Capillary shift of the deposition potential at a curved metal surface

Result

A metal M is in contact with a solution of its ions Mⁿ⁺. At a point of its surface with total curvature K, the equilibrium potential of deposition is

E_eq = E_flat − γ V_m K / (n F).

E_flat is the equilibrium potential of the flat surface, γ the interfacial free energy per area, V_m the molar volume of the metal and F the Faraday constant. A convex surface has K > 0, so it needs a more negative potential than flat metal before deposition becomes favourable. In this thermodynamic sense a sharp tip is harder to plate. A concave surface has K < 0 and is easier to plate.

1. Conventions and premises

Curvature. K = 1/r₁ + 1/r₂, where r₁ and r₂ are the principal radii of curvature. A radius counts as positive where the metal is convex towards the solution. A sphere of radius r has K = 2/r, a cylinder of radius r has K = 1/r, and a plane has K = 0.

Potential. φ_M and φ_S are the electric potentials inside the metal and inside the solution. The electrode potential is measured against a fixed reference electrode:

E = φ_M − φ_S + E_r,

where E_r is a constant of the reference. A more negative E favours reduction.

Reaction. The one electrode reaction considered is Mⁿ⁺ + n e⁻ ⇌ M.

The derivation uses these premises:

(a) Temperature T and solution pressure p are fixed and uniform.
(b) The solution is large, so a small transfer of ions changes neither its composition nor φ_S. The external circuit holds φ_M fixed.
(c) The metal is rigid. V_m is constant, no elastic energy is stored, and the bulk chemical potential μ_b is the same at every point of the metal.
(d) γ is the reversible work per area of enlarging the interface at fixed T, p, solution composition and E. It includes the work of charging the double layer on the new area. It does not depend on the orientation or curvature of the surface, and it is taken as constant over the potentials and compositions compared.

2. Work of depositing metal

Let dN moles of ions leave the solution, join n dN moles of electrons from the circuit, and become neutral metal. The reversible work of this change is the sum of four free-energy changes.

The bulk metal gains μ_b dN. Here μ_b includes p V_m, the work of pushing back the solution. Since the added metal is neutral, μ_b does not depend on φ_M.

The solution loses (μ_ion + n F φ_S) dN. The second term is the electrical energy of one mole of ions with charge number n.

The electron source loses n (μ_e − F φ_M) dN. The electron has charge number −1, which gives the minus sign.

The interface gains γ dA if its area changes by dA.

Adding these contributions gives the change of the thermodynamic potential Ω that governs the electrode at fixed T, p, composition and E:

dΩ = [μ_b − μ_ion − n μ_e + n F (φ_M − φ_S)] dN + γ dA.   (1)

The bracket is linear in φ_M − φ_S = E − E_r. It vanishes at the potential

E_flat = E_r + (μ_ion + n μ_e − μ_b) / (n F).   (2)

Substituting (2) into the bracket gives

dΩ = n F (E − E_flat) dN + γ dA.   (3)

When a plane advances parallel to itself, dA = 0. Then dΩ vanishes at E = E_flat, which confirms that E_flat is the equilibrium potential of the flat surface. For E < E_flat the first term is negative when dN > 0, so deposition on the plane lowers Ω. This agrees with the sign convention for E.

3. Change of area when a curved surface advances

Move the surface outward along its normal by a small distance u, which may vary from point to point. Take a small patch of area dS whose edges follow the two principal directions.

An edge on an arc of radius r₁ lies on an arc of radius r₁ + u after the shift, so its length grows by the factor 1 + u/r₁. The other edge grows by 1 + u/r₂. The new patch area is

dS (1 + u/r₁)(1 + u/r₂) = dS [1 + u (1/r₁ + 1/r₂) + u²/(r₁ r₂)].   (4)

If u varies along the surface, the patch also tilts. The tilt multiplies the area by √(1 + |∇u|²) to leading order, and this factor differs from 1 by a term of second order in u. To first order, therefore,

δA = ∫ K u dS.   (5)

The added volume is ∫ u dS to the same order. With constant molar volume, the added amount of metal is

δN = (1/V_m) ∫ u dS.   (6)

Check with an uneven displacement. Give a sphere of radius r the new profile s(θ) = r + ε cos²θ, where θ is the polar angle. Its area is

A = 2π ∫ s √(s² + (ds/dθ)²) sin θ dθ, with θ from 0 to π.

The slope ds/dθ is proportional to ε, so its square does not enter at first order. The first-order change is

δA = 4π r ε ∫ cos²θ sin θ dθ = 8π r ε / 3.

Equation (5) with K = 2/r, u = ε cos²θ and dS = 2π r² sin θ dθ gives the same value.

4. Equilibrium condition

Insert (5) and (6) into (3):

δΩ = ∫ [n F (E − E_flat)/V_m + γ K] u dS.   (7)

Choose a displacement u that differs from zero within one small patch alone. The patch is in equilibrium with respect to deposition and dissolution if δΩ vanishes to first order for both signs of u. The bracket must then vanish on the patch:

n F (E − E_flat)/V_m + γ K = 0.

Solving for E gives the local equilibrium potential:

E_eq(K) = E_flat − γ V_m K / (n F).   (8)

The units agree: γ V_m K is an energy per mole, and dividing it by the charge per mole n F gives a potential.

Equation (8) is a local statement. A conducting electrode has one potential E, whereas E_eq varies wherever K varies. A metal body with parts of different K therefore cannot have all those parts in equilibrium at the same E in a uniform solution.

5. What "harder to plate" means

Divide the local integrand of (7) by the amount deposited per area, u/V_m, and use (8). The free-energy change per mole deposited on a patch is

ΔΩ_m = n F (E − E_flat) + γ V_m K = n F (E − E_eq).   (9)

Deposition is favourable where ΔΩ_m < 0, that is, where E < E_eq. For a convex tip next to a flat region of the same electrode there are three cases:

E > E_flat: both regions tend to dissolve.
E_eq(tip) < E < E_flat: the flat region tends to grow and the tip tends to dissolve.
E < E_eq(tip): both regions tend to grow, and the tip has the smaller driving force by γ V_m K per mole.

These cases compare free energies at equal solution composition and equal φ_S. A comparison of growth rates needs a rate law as a further premise, which Section 8 supplies.

6. A sphere at fixed potential

A sphere tests the factor 2 in K = 2/r. Let the sphere be connected to the circuit and held at E = E_flat − D, with D > 0. Integrating (3) from zero radius with the constant γ of premise (d) gives

Ω(r) = −(4π r³/3) n F D / V_m + 4π r² γ.   (10)

Its derivative is

dΩ/dr = −4π r² n F D / V_m + 8π r γ.

For r > 0 this vanishes at

r* = 2 γ V_m / (n F D).   (11)

Solving (11) for D returns D = γ V_m (2/r*) / (n F), in agreement with (8).

The second derivative is

d²Ω/dr² = −8π r n F D / V_m + 8π γ.

At r* the first term equals −16π γ, so the sum is −8π γ. It is negative, and Ω has a maximum at r*. The equilibrium is unstable: a sphere slightly smaller than r* lowers Ω by dissolving, and a slightly larger one lowers Ω by growing.

7. The same shift as a change of ion activity

Write the chemical potential of the ion as μ_ion = μ° + R T ln a, where R is the gas constant and a the ion activity. Equation (2) becomes the Nernst equation,

E_flat = E° + (R T / n F) ln a,   (12)

where E° collects the terms that do not depend on a.

Let a flat surface be in equilibrium with activity a₀ at potential E. Seek the activity a_K at which a surface of curvature K is in equilibrium at the same E. Equations (8) and (12) require

E° + (R T / n F) ln a₀ = E° + (R T / n F) ln a_K − γ V_m K / (n F).

Cancel E°, multiply by n F / (R T), and take the exponential:

a_K / a₀ = exp[γ V_m K / (R T)].   (13)

The charge number cancels. A convex surface has a_K > a₀: at a given potential it needs a more active solution to avoid dissolving. This is the Gibbs–Thomson relation in terms of activity.

8. Consequence for levelling

Describe a gently corrugated surface by its height h(x), with the metal below and the solution above. Its curvature is

K = −h″ / (1 + h′²)^(3/2).   (14)

The minus sign makes a crest positive. For a circular crest h = √(r² − x²), equation (14) gives K = 1/r, as the convention requires.

For h = b cos(qx) and small slope, to first order in b,

K = q² b cos(qx).   (15)

By (8), E_eq lies below E_flat at the crests and above it in the troughs, by γ V_m q² b / (n F) in each case.

To obtain a rate, add two premises. The ion concentration and φ_S are uniform along the surface. The deposition current density is proportional to the local driving potential, j = (E_eq − E)/ρ, with the same constant area resistance ρ everywhere.

One mole of metal carries the charge n F and fills the volume V_m, so the surface advances at the speed V_m j / (n F). To first order in the slope this speed equals ∂h/∂t:

∂h/∂t = V_m (E_flat − E) / (n F ρ) − γ V_m² K / (n² F² ρ).   (16)

The first term moves the whole surface uniformly. Insert h = h₀(t) + b(t) cos(qx) and (15), and compare the coefficients of cos(qx):

db/dt = −κ b, with κ = γ V_m² q² / (n² F² ρ).   (17)

Hence b(t) = b(0) exp(−κt). Under these premises the capillary shift levels the surface, and κ grows as q², so a corrugation of half the wavelength decays four times as fast.

9. Numerical illustration: a silver tip in silver nitrate solution

The tip is a model silver electrode that ends in a hemispherical cap with a radius of curvature of 10 nm. The electrode reaction is Ag⁺ + e⁻ ⇌ Ag, so n = 1. The temperature is 298.15 K. The model uses an assumed interfacial free energy γ = 1.0 J/m² and an assumed molar volume V_m = 10 cm³/mol. The numbers below are therefore results of the model.

Step 1, curvature. The cap has K = 2/r = 0.200 nm⁻¹.

Step 2, capillary energy. Adding metal to the cap costs γ V_m K = 2000 J/mol more than adding it to a flat surface.

Step 3, potential shift. Dividing by F gives 20.7 mV. By the sign in (8), the equilibrium potential of the cap lies this far below that of flat silver in the same solution.

Step 4, activity. Equation (13) gives a_K/a₀ = 2.24. At the potential where the flat surface is in equilibrium with the solution, the Ag⁺ activity would have to rise by this factor to bring the cap into equilibrium.

Step 5, behaviour at a chosen potential. Hold the electrode 10 mV below E_flat. This potential lies between the equilibrium potentials of the cap and of the flat surface. By (9), deposition on the flat surface lowers Ω by 965 J/mol, whereas deposition on the cap raises it by 1040 J/mol. The flat silver tends to grow and the cap tends to dissolve.

Step 6, neutral radius. At the same potential, equation (11) gives r* = 20.7 nm. A spherical cap with this radius of curvature is in equilibrium, and the model tip is sharper than that. For deposition to become favourable on the tip itself, the electrode must be brought more than 20.7 mV below E_flat.

E_eq − E_flat for a spherical silver cap is plotted against its radius of curvature r, with γ = 1.0 J/m² and V_m = 10 cm³/mol held fixed. The curve crosses the chosen electrode potential, 10 mV below E_flat, at r*. Sharper caps, including the model tip, have E_eq below this potential and tend to dissolve, while blunter caps have E_eq above it and tend to grow.

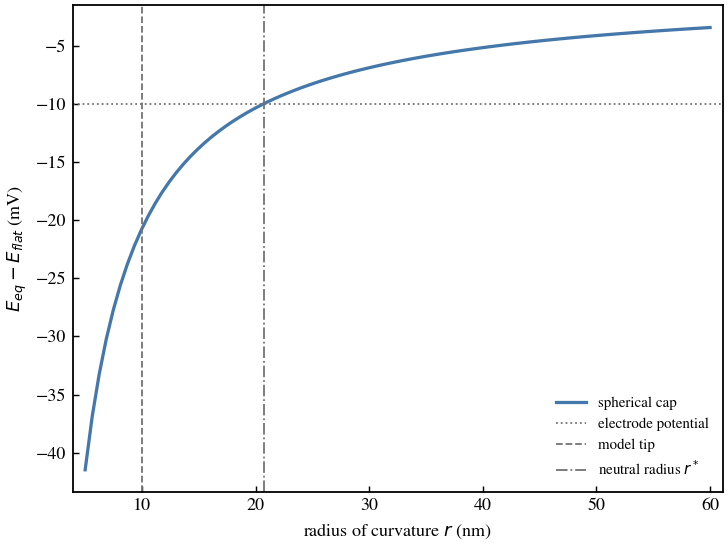

